# The semicircle of grating orders at grazing incidence

## Problem 1. What the grating conserves

**Lecturer:** A grating and its substrate lie in the half-space $z<0$, and $z>0$ is vacuum. The lines run along $x$ and repeat along $y$ with pitch $p$. The structure is nonmagnetic and unbounded in $x$ and $y$. It has a linear, local, time-independent relative permittivity $\varepsilon(y,z)$, which may be complex, does not depend on $x$, and obeys $\varepsilon(y+p,z)=\varepsilon(y,z)$.

A plane wave $\mathbf E_0\,e^{i(\mathbf k_i\cdot\mathbf r-\omega t)}$ of vacuum wavelength $\lambda$ arrives with

$$\mathbf k_i=k\,(\cos\alpha_i\cos\varphi,\ \cos\alpha_i\sin\varphi,\ -\sin\alpha_i),\qquad k=\frac{2\pi}{\lambda}=\frac{\omega}{c}.\tag{1}$$

The grazing angle $\alpha_i$ is measured from the surface plane, with $0<\alpha_i<\pi/2$. The azimuth $\varphi$, with $|\varphi|<\pi/2$, is the angle between the plane of incidence and the lines. We take as a premise that the incident wave determines the field uniquely, once the scattered part is required to travel or decay away from the structure. Find how the total field depends on $x$ and $y$.

### Solution

**Student:** I could add up the waves scattered once by each line. But what justifies single scattering, when a grazing beam has a long path in the material and can be reflected and scattered again?

**Lecturer:** We do not assume single scattering. Let $\mathbf E(\mathbf r)$ be the full solution, and let $\mathbf a$ be a translation that leaves the structure unchanged. Then $\mathbf E(\mathbf r+\mathbf a)$ also solves Maxwell's equations for this structure, and its incident part is the original one multiplied by $e^{i\mathbf k_i\cdot\mathbf a}$. By linearity, $e^{i\mathbf k_i\cdot\mathbf a}\,\mathbf E(\mathbf r)$ is a solution with that same incident part. Uniqueness makes the two equal:

$$\mathbf E(\mathbf r+\mathbf a)=e^{i\mathbf k_i\cdot\mathbf a}\,\mathbf E(\mathbf r).$$

Along the lines, a shift of any length is allowed, so the whole $x$ dependence is the factor $e^{ik_{ix}x}$. Across the lines, a shift by $p$ is allowed, so $e^{-ik_{iy}y}\mathbf E$ is periodic in $y$ and has a Fourier series. Together these give

$$\mathbf E(\mathbf r)=\sum_{n=-\infty}^{\infty}\mathbf E_n(z)\,e^{i(k_xx+k_{y,n}y)},\qquad k_x=k_{ix},\qquad k_{y,n}=k_{iy}+\frac{2\pi n}{p}.\tag{2}$$

The integer $n$ labels the diffraction order.

**Student:** The lines also have a height and a sidewall shape. Why do these impose no third condition on the wave vector?

**Lecturer:** Each condition in (2) came from a translation symmetry, and the structure has none along $z$. Height, shape and permittivity enter the functions $\mathbf E_n(z)$. The tangential wave numbers are fixed by the incident wave and the pitch.

## Problem 2. The exit angle of each order

**Lecturer:** Set $\varphi=0$, so that the plane of incidence is parallel to the lines, and keep this alignment through Problem 5. Find the angle $\alpha_f$ between the surface and the direction in which order $n$ leaves into the vacuum.

### Solution

**Lecturer:** Equation (2) now reads $k_x=k\cos\alpha_i$ and $k_{y,n}=2\pi n/p$. In the vacuum, each Cartesian component of the field obeys the Helmholtz equation $\nabla^2\mathbf E+k^2\mathbf E=0$. The Fourier terms are linearly independent, so each of them obeys it separately:

$$\frac{d^2\mathbf E_n}{dz^2}+k_{z,n}^2\,\mathbf E_n=0,\qquad k_{z,n}^2=k^2-k_x^2-k_{y,n}^2=k^2\left[\sin^2\alpha_i-\left(\frac{n\lambda}{p}\right)^2\right].\tag{3}$$

The reflected field is the total field minus the incident wave. Its order $n$ is $\mathbf A_n e^{i\mathbf k_n\cdot\mathbf r}$, with a constant amplitude $\mathbf A_n$ and $\mathbf k_n=(k_x,k_{y,n},k_{z,n})$. If $k_{z,n}^2>0$ we take the positive root, which travels upward. If $k_{z,n}^2<0$ we take the positive imaginary root, which decays upward. If $k_{z,n}=0$ we keep the bounded solution, which is constant in $z$.

For real $k_{z,n}$ the vector $\mathbf k_n$ has length $k$, and the exit angle is defined by $k_{z,n}=k\sin\alpha_f$. Dividing (3) by $k^2$ gives

$$\boxed{\ \sin^2\alpha_f+\left(\frac{n\lambda}{p}\right)^2=\sin^2\alpha_i\ }\tag{4}$$

**Student:** The wave number along the lines is conserved, and so is the length of the wave vector. Does that not force $\cos\alpha_f=\cos\alpha_i$, so that all orders leave at the same height?

**Lecturer:** That step omits the sideways deflection. Let $\psi$ be the azimuth of the outgoing wave, measured from $x$ toward $y$. Its direction is $(\cos\alpha_f\cos\psi,\ \cos\alpha_f\sin\psi,\ \sin\alpha_f)$, and the two tangential conditions are

$$\cos\alpha_f\cos\psi=\cos\alpha_i,\qquad \cos\alpha_f\sin\psi=\frac{n\lambda}{p}.$$

Squaring and adding gives $\cos^2\alpha_f=\cos^2\alpha_i+(n\lambda/p)^2$, which is (4) again. Dividing the second condition by the first gives

$$\tan\psi=\frac{n\lambda}{p\cos\alpha_i}.\tag{5}$$

**Student:** Then $\alpha_f=\alpha_i$ belongs to $n=0$, the specular beam. Every other order acquires a $y$ component at the expense of its $z$ component, so it leaves below the specular beam, and the orders $n$ and $-n$ leave at the same height.

## Problem 3. Whether refraction moves the orders

**Student:** Equation (4) contains no refractive index, although the wave is diffracted inside matter. I want to see what happens to the refraction.

**Lecturer:** Then bury the grating under a flat, homogeneous cover of finite thickness, with its top surface at $z=0$. Give the cover a real permittivity $1-\chi$, with $0<\chi<\sin^2\alpha_i$. Find the normal wave number of order $n$ inside the cover and above it.

### Solution

**Lecturer:** The covered structure has the same translation symmetries, so (2) holds at every depth. In the cover, the Helmholtz equation has $(1-\chi)k^2$ in place of $k^2$. The normal wave number there, $k'_{z,n}$, obeys

$$k_{z,n}'^{\,2}=(1-\chi)k^2-k_x^2-k_{y,n}^2=k^2\left[\sin^2\alpha_i-\chi-\left(\frac{n\lambda}{p}\right)^2\right].\tag{6}$$

**Student:** So $\sin^2\alpha_i$ has been lowered by $\chi$. Should I not use that lowered value in (4)?

**Lecturer:** The wave still has to cross the top surface. It keeps $k_x$ and $k_{y,n}$ there, while its squared wave number rises from $(1-\chi)k^2$ to $k^2$. Hence $k_{z,n}^2=k_{z,n}'^{\,2}+\chi k^2$. The term $\chi$ cancels, and we recover (3).

**Student:** Take an order with $\sin^2\alpha_i-\chi<(n\lambda/p)^2<\sin^2\alpha_i$. Its normal wave number is imaginary in the cover. Is that order lost?

**Lecturer:** In the cover its field is a combination of real exponentials in $z$, which need not vanish at the top of a layer of finite thickness. The tangential fields are continuous at $z=0$, so it can feed a vacuum wave with real $k_{z,n}$. The cover can change the amplitude $\mathbf A_n$, but the direction in the vacuum remains that of (4) and (5).

## Problem 4. Which orders propagate

**Lecturer:** Call an order propagating if a nonzero amplitude in it carries power away from the surface. Calculate the normal energy flux of the reflected field, averaged over time and over one pitch, and count the propagating orders.

### Solution

**Student:** The series (2) contains every integer. If (4) has no real solution for large $|n|$, what entitles me to leave those terms out of the count?

**Lecturer:** They remain in the field, and the flux decides whether they count. In SI units the time-averaged Poynting vector is $\tfrac12\,\mathrm{Re}(\mathbf E\times\mathbf H^*)$. A product of two different orders $n$ and $m$ contains the factor $e^{2\pi i(n-m)y/p}$, whose average over one pitch is zero. The averaged flux is therefore a sum over single orders.

For one order, drop the index $n$. Faraday's law gives the magnetic amplitude $\mathbf k\times\mathbf A/(\omega\mu_0)$, and $\nabla\cdot\mathbf E=0$ gives $k_xA_x+k_yA_y=-k_zA_z$. Since $k_x$ and $k_y$ are real,

$$\begin{aligned}\left[\mathbf A\times(\mathbf k\times\mathbf A)^*\right]_z&=k_z^*\left(|A_x|^2+|A_y|^2\right)-A_z^*\,(k_xA_x+k_yA_y)\\&=k_z^*\left(|A_x|^2+|A_y|^2\right)+k_z|A_z|^2.\end{aligned}$$

The real part is $|\mathbf A|^2\,\mathrm{Re}\,k_z$. The flux also contains the factor $e^{-2z\,\mathrm{Im}\,k_z}$, but $k_z$ is either real or imaginary, so that factor equals 1 whenever $\mathrm{Re}\,k_z\neq0$. The flux of order $n$ is

$$S_{z,n}=\frac{|\mathbf A_n|^2}{2\omega\mu_0}\,\mathrm{Re}\,k_{z,n}.\tag{7}$$

Now define

$$\nu=\frac{p\sin\alpha_i}{\lambda},\qquad\text{so that}\qquad k_{z,n}^2=\left(\frac{2\pi}{p}\right)^2\left(\nu^2-n^2\right).\tag{8}$$

A real exit angle exists for

$$\boxed{\ |n|\le\frac{p\sin\alpha_i}{\lambda}\ }\tag{9}$$

**Student:** At equality $k_{z,n}=0$, and (7) gives no flux. That order should not count as propagating.

**Lecturer:** It does not. Equality is the threshold, at which the order runs along the surface with $\alpha_f=0$. The propagating orders obey the strict inequality $|n|<\nu$. If $n_{\max}$ is the largest integer below $\nu$, their number is

$$N=2n_{\max}+1.\tag{10}$$

An order with $|n|>\nu$ is evanescent. It carries no normal flux, and by (8) its amplitude falls as $e^{-z/\ell_n}$, with

$$\ell_n=\frac{p}{2\pi\sqrt{n^2-\nu^2}}.\tag{11}$$

**Student:** At normal incidence the same grating has propagating orders for $|n|<p/\lambda$. Why does the factor $\sin\alpha_i$ remove so many of them, when neither the pitch nor the wavelength has changed?

**Lecturer:** The component $k\cos\alpha_i$ is locked along the lines. What remains for the $y$ and $z$ components to share is a vector of length $k\sin\alpha_i$. Projected on the $yz$ plane, the incident wave comes straight down with the effective wavelength

$$\lambda_\perp=\frac{\lambda}{\sin\alpha_i}.$$

Let $\beta_n$ be the angle between the projected outgoing wave vector and the $z$ axis. Then $\sin\beta_n=k_{y,n}/(k\sin\alpha_i)$, or

$$p\sin\beta_n=n\lambda_\perp,\qquad \sin\beta_n=\frac{n}{\nu}.\tag{12}$$

This is your normal-incidence grating equation with $\lambda_\perp$ in place of $\lambda$, and it gives the bound $|n|<p/\lambda_\perp=\nu$.

## Problem 5. The pattern on a flat detector

**Lecturer:** Place a flat detector in the plane $x=L$, perpendicular to the lines, with coordinates $Y$ and $Z$ parallel to $y$ and $z$. As a further premise, replace the illuminated area by a point at the origin and each propagating order by a ray along its wave vector. Find the curve on which the spots lie, and recover the pitch from them.

### Solution

**Student:** Equation (4) is a circle in sines, whereas positions on a flat detector involve tangents. Does the circle survive without a small-angle approximation?

**Lecturer:** A ray along $\mathbf k_n$ reaches the detector at $Y_n=Lk_{y,n}/k_x$ and $Z_n=Lk_{z,n}/k_x$. All orders have the same $k_x$, so all are scaled by the same factor:

$$Y_n=n\,\Delta Y,\qquad \Delta Y=\frac{L\lambda}{p\cos\alpha_i},\qquad Z_n=\frac{L\sin\alpha_f}{\cos\alpha_i}.\tag{13}$$

Multiplying (4) by $L^2/\cos^2\alpha_i$ gives

$$Y_n^2+Z_n^2=R^2,\qquad R=L\tan\alpha_i.\tag{14}$$

No angle has been expanded. The rays lie on a cone of half-angle $\alpha_i$ whose axis is the direction of the lines, and a plane perpendicular to that axis cuts the cone in a circle. Propagating reflected orders have $Z_n>0$, so they occupy the upper semicircle.

**Student:** Is the centre of that circle the position of the direct beam?

**Lecturer:** The centre is $(Y,Z)=(0,0)$, on the horizon where the surface plane meets the detector. By (1), the straight continuation of the incident beam arrives at $(0,-R)$, the bottom of the full circle. The specular beam arrives at $(0,R)$, the top. The distance between these two points is the diameter.

The spots are equally spaced in $Y$. Their positions on the arc are $Y_n=R\sin\beta_n$ and $Z_n=R\cos\beta_n$, so by (12) their spacing along the arc grows toward the horizon.

**Student:** The radius contains neither the pitch nor the wavelength. How can the semicircle measure the pitch?

**Lecturer:** The radius gives the grazing angle, and the horizontal spacing gives the pitch. From (14), $1/\cos\alpha_i=\sqrt{L^2+R^2}/L$. Inserting this in (13) gives the first of the following relations, and dividing $R$ by $\Delta Y$ gives the second:

$$p=\frac{\lambda\sqrt{L^2+R^2}}{\Delta Y},\qquad \frac{R}{\Delta Y}=\nu.\tag{15}$$

A change of pitch slides the nonspecular spots along a fixed circle. The bound (9) says that $|n|$ horizontal steps of length $\Delta Y$ must fit inside the radius.

## Problem 6. A grating turned out of alignment

**Student:** Equations (4) to (15) assume $\varphi=0$. I want to know how the exit angles respond when the grating is turned slightly about its normal.

**Lecturer:** Then restore $\varphi$. Find the exit angles, a way to obtain $\varphi$ from them, and the azimuth at which a given order reaches the horizon.

### Solution

**Student:** The conserved component $k_x$ contains $\cos\varphi$, which changes in second order. Does that not make a small rotation harmless?

**Lecturer:** The component across the lines changes in first order. From (1) and (2),

$$\frac{k_x}{k}=\cos\alpha_i\cos\varphi,\qquad \frac{k_{y,n}}{k}=\cos\alpha_i\sin\varphi+\frac{n\lambda}{p}.$$

Write $\alpha_{f,n}$ for the exit angle of order $n$. The condition $k_x^2+k_{y,n}^2+k_{z,n}^2=k^2$ becomes

$$\sin^2\alpha_{f,n}+\left(\cos\alpha_i\sin\varphi+\frac{n\lambda}{p}\right)^2=1-\cos^2\alpha_i\cos^2\varphi.\tag{16}$$

The orders still share one $k_x$, so they still lie on a cone around the lines. Its half-angle $\gamma$ obeys $\cos\gamma=\cos\alpha_i\cos\varphi$. Expanding the square in (16) gives

$$\sin^2\alpha_{f,n}=\sin^2\alpha_i-\left(\frac{n\lambda}{p}\right)^2-2\,\frac{n\lambda}{p}\cos\alpha_i\sin\varphi.\tag{17}$$

**Student:** The last term is odd in $n$. For $\varphi>0$ it lowers the positive orders and raises the negative ones, while the specular beam keeps $\alpha_{f,0}=\alpha_i$.

**Lecturer:** That asymmetry measures the azimuth. For a pair of orders $\pm n$ that both propagate, subtracting their two versions of (17) leaves

$$\sin^2\alpha_{f,-n}-\sin^2\alpha_{f,n}=4\,\frac{n\lambda}{p}\cos\alpha_i\sin\varphi.\tag{18}$$

Equal heights of such a pair therefore imply $\varphi=0$. An order $n\neq0$ reaches the horizon when the right side of (17) vanishes. With (8), this happens at the azimuth $\varphi_n$ given by

$$\sin\varphi_n=\frac{\lambda}{2p\cos\alpha_i}\,\frac{\nu^2-n^2}{n},\tag{19}$$

provided the right side has a magnitude below 1.

## Problem 7. A silicon grating

**Lecturer:** A silicon grating of pitch 100 nm is illuminated with photons of energy $E_\gamma=$ 8.05 keV at a grazing angle of 0.5°. Treat it as a structure that meets the premises of Problem 1, with the detector of Problem 5 at $L=$ 2 m.

1. Count the propagating reflected orders for $\varphi=0$.
2. Find their directions and detector positions.
3. Find the decay length of the first evanescent order, and the ranges of grazing angle and pitch that give the same count.
4. Find how far the grating can be turned before the set of propagating orders changes.

### Solution

**Lecturer:** For part 1, the wavelength is $\lambda=hc/E_\gamma=$ 0.1540 nm, with $h$ the Planck constant. The effective wavelength is $\lambda_\perp=$ 17.65 nm, so $\nu=p/\lambda_\perp=$ 5.666. The largest integer below this is $n_{\max}=$ 5, and (10) gives $N=$ 11 propagating orders.

**Student:** The ratio $p/\lambda$ is 649.3, so normal incidence would allow 1299 reflected orders. And we have reached the grazing-incidence count without any optical constant of silicon. Where does the material enter?

**Lecturer:** It enters the amplitudes $\mathbf A_n$, together with the line profile. Equations (4) and (9) say which directions are available. They leave open how much power each direction receives, and an available order can have zero amplitude.

For part 2, equations (13) and (14) give a radius $R=$ 17.45 mm and a horizontal spacing $\Delta Y=$ 3.080 mm. The angles follow from (4) and (5), and the signs of $\psi$ and $Y_n$ are the sign of $n$.

| $n$ | $\alpha_f$ (degrees) | $\psi$ (degrees) | $Y_n$ (mm) | $Z_n$ (mm) |
|---|---|---|---|---|
| 0 | 0.500 | 0 | 0 | 17.45 |
| ±1 | 0.492 | ±0.088 | ±3.08 | 17.18 |
| ±2 | 0.468 | ±0.176 | ±6.16 | 16.33 |
| ±3 | 0.424 | ±0.265 | ±9.24 | 14.81 |
| ±4 | 0.354 | ±0.353 | ±12.32 | 12.36 |
| ±5 | 0.235 | ±0.441 | ±15.40 | 8.21 |

**Student:** By (12), the outermost spots sit 61.9° from the top of the arc, so the pattern stops short of the horizon. Why is there no spot in the remaining part?

**Lecturer:** The next spot would need a horizontal distance $6\,\Delta Y=$ 18.48 mm, which exceeds the radius. That brings us to part 3. The orders $\pm6$ are evanescent, and (11) gives their amplitude decay length as $\ell_6=$ 8.06 nm.

The count stays the same as long as $5<\nu\le6$. At the given pitch and wavelength, order $n$ has its threshold at $\sin\alpha_i=|n|\lambda/p$. The fifth orders therefore reach the horizon when the grazing angle is lowered to 0.441°, and the sixth orders emerge when it is raised above 0.529°. At the given angle and wavelength, the same inequality confines the pitch to the range from 88.2 nm to 105.9 nm.

**Student:** So the number of propagating orders brackets the pitch, and the spacing in (15) fixes its value within the bracket. For part 4, I would turn the grating toward positive $\varphi$ until order $+5$ sinks to the horizon. Equation (19) gives $\varphi_5=$ 0.0627°. Is that the limit?

**Lecturer:** You also have to check the negative orders, which rise. For positive $n$, the factor $(\nu^2-n^2)/n$ in (19) decreases with $n$, so $+5$ is the first order to disappear. For negative $n$ it increases with $|n|$, so $-6$ is the first to appear. Its threshold is $\varphi_{-6}=$ 0.0287°, which is smaller than $\varphi_5$. Equation (17) is unchanged when $n$ and $\varphi$ both change sign, so the set of propagating orders stays the same for $|\varphi|$ below 0.0287°.

To compare the two thresholds, we plot the right side of (17) divided by $\sin^2\alpha_i$, which is $k_{z,n}^2/(k\sin\alpha_i)^2$, against the azimuth for the orders $\pm5$ and $\pm6$, at fixed $\alpha_i=$ 0.5°, $p=$ 100 nm and $\lambda=$ 0.1540 nm. An order propagates where its curve lies above zero and is evanescent where it lies below. Each pair coincides at $\varphi=0$ and splits as the grating turns, and order $-6$ rises through zero at 0.0287°, before order $+5$ sinks through it at 0.0627°.

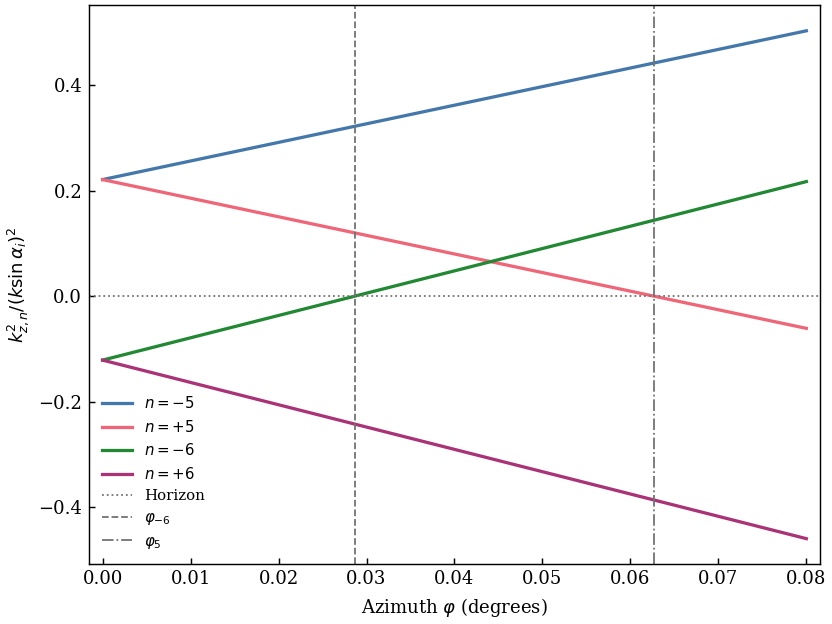

**Student:** Then a correct count does not prove alignment. What would a rotation inside that range do to the pattern?

**Lecturer:** Take $\varphi=$ 0.02°. By (17), order $+5$ leaves at 0.194° and order $-5$ at 0.270°, compared with 0.235° for both in the aligned grating. Inserting the two angles in (18) returns the azimuth. When that difference is brought to zero, the 11 propagating orders lie symmetrically on the semicircle of radius 17.45 mm, with the specular beam at the top and the orders $\pm5$ at the two ends of the pattern.